Dear colleague,

The following problem separates gas transport from surface reaction in your resist strip.

\paragraph{Problem.}
A resist of thickness $L=300\,\mathrm{nm}$ covers a porous low-$k$ film in a remote hydrogen plasma. Gas and wafer are at $280\,^{\circ}\mathrm{C}$ ($T=553.15\,\mathrm{K}$), and the hydrogen atom has mass $M=1.008\,\mathrm{amu}$.

The remaining data are assumed parameters, so the results belong to a model system. The atom density is $n_0=10^{20}\,\mathrm{m^{-3}}$ outside a stagnant layer of thickness $d=0.02\,\mathrm{m}$ and diffusivity $D=0.4\,\mathrm{m^2/s}$. An atom striking the resist is lost with probability $g=0.02$. Counting recombination, $m=10$ atoms are lost per carbon removed, and the carbon density is $n_C=5 \times 10^{28}\,\mathrm{m^{-3}}$. On the bared low-$k$ film, pores included, the loss probability is $g_k=0.001$.

Find (a) the strip rate and clearing time, (b) the gain from doubling $g$ and the largest rate any $g$ allows, and (c) the change in incident atom flux when the resist clears.

\paragraph{Solution.}
I take a planar, steady, isothermal layer of fixed thickness, much thicker than the mean free path, with dilute atoms and no ions, flow or gas-phase loss. The net flux $\Gamma$ toward the wafer is then uniform. With $n_s$ the density at the surface, Fick's law gives
\begin{equation}
n_0-n_s=r_d\Gamma,\qquad r_d=\frac{d}{D}.
\label{eq:diff}
\end{equation}

At the surface I take the velocity component $u$ toward the wafer to follow a drifting Maxwellian, to first order in the drift:
\begin{equation}
f(u)=\left(n_s+\frac{\Gamma u}{\sigma^2}\right)\frac{e^{-u^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad \sigma^2=\frac{k_BT}{M}.
\end{equation}
Its zeroth and first moments are $n_s$ and $\Gamma$. The incident flux is
\begin{equation}
J=\int_0^\infty uf\,du=\frac{n_sv}{4}+\frac{\Gamma}{2},\qquad v=\sqrt{\frac{8k_BT}{\pi M}},
\end{equation}
where $v$ is the mean speed. A fraction $g$ of it is lost, so $\Gamma=gJ$, or
\begin{equation}
n_s=r_s\Gamma,\qquad r_s=\frac{4(1-g/2)}{gv}.
\label{eq:surf}
\end{equation}
Adding \eqref{eq:diff} and \eqref{eq:surf} gives $\Gamma=n_0/(r_d+r_s)$: the two resistances act in series. Removing unit volume of resist costs $mn_C$ atoms, so the strip rate is
\begin{equation}
R=\frac{\Gamma}{mn_C}=\frac{n_0/(mn_C)}{d/D+4(1-g/2)/(gv)}.
\end{equation}

(a) The data give $v=3410\,\mathrm{m/s}$. The mean free path, defined as $3D/v$, is $0.018\,d$, consistent with the premise. The resistances are $r_d=0.0500\,\mathrm{s/m}$ and $r_s=0.0581\,\mathrm{s/m}$, hence
\begin{equation}
\Gamma=\frac{10^{20}\,\mathrm{m^{-3}}}{0.108\,\mathrm{s/m}}=9.25 \times 10^{20}\,\mathrm{m^{-2}\,s^{-1}},
\end{equation}
\begin{equation}
R=\frac{9.25 \times 10^{20}\,\mathrm{m^{-2}\,s^{-1}}}{5.00 \times 10^{29}\,\mathrm{m^{-3}}}=1.85\,\mathrm{nm/s}.
\end{equation}
The resist clears after $L/R=162\,\mathrm{s}$.

(b) Doubling $g$ lowers $r_s$ to $0.0288\,\mathrm{s/m}$ but leaves $r_d$ unchanged, so at fixed $m$ your rate rises by a factor of $1.37$. Since $r_s=4/(gv)-2/v$ falls monotonically with $g$, the largest rate occurs at $g=1$:
\begin{equation}
R_{\max}=\frac{n_0/(mn_C)}{d/D+2/v}=3.95\,\mathrm{nm/s}.
\end{equation}

The loss probability $g$ is varied in the plot of the strip rate, with $m=10$ and all other data held fixed. At small $g$ the rate follows the surface-limited value $n_0/(mn_Cr_s)$, nearly proportional to $g$, while at large $g$ gas transport makes it level off toward $R_{\max}$. The regimes meet where $r_s=r_d$, at $g=0.023$; the assumed $g=0.02$ lies close to this crossover, which is why doubling it falls well short of doubling your rate.

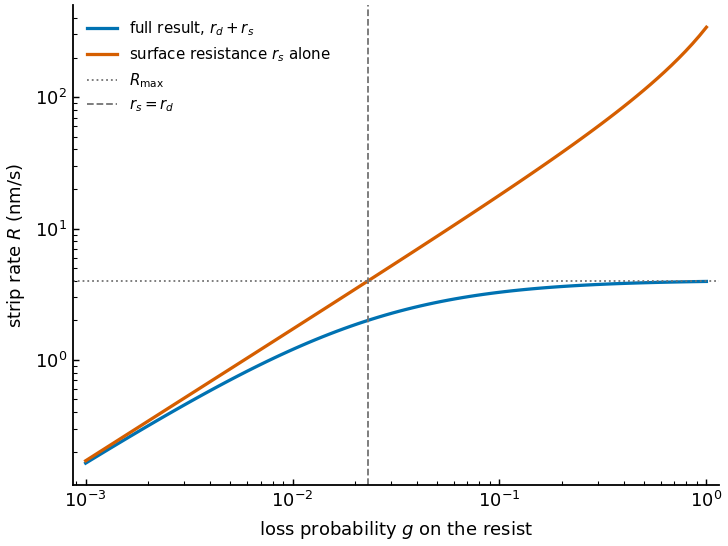

(c) The incident flux is
\begin{equation}
J=\frac{\Gamma}{g}=\frac{n_0}{4/v+g\,(d/D-2/v)}.
\end{equation}
Here $d/D>2/v$, so $J$ rises as the loss probability falls. On the resist, $J=4.63 \times 10^{22}\,\mathrm{m^{-2}\,s^{-1}}$; replacing $g$ by $g_k$ gives $8.18 \times 10^{22}\,\mathrm{m^{-2}\,s^{-1}}$. The bared film depletes the gas less: $n_s/n_0=r_s/(r_d+r_s)$ rises from $0.537$ to $0.959$. During overstrip, your low-$k$ film therefore receives $1.77$ times the atom flux that struck the resist.

With best regards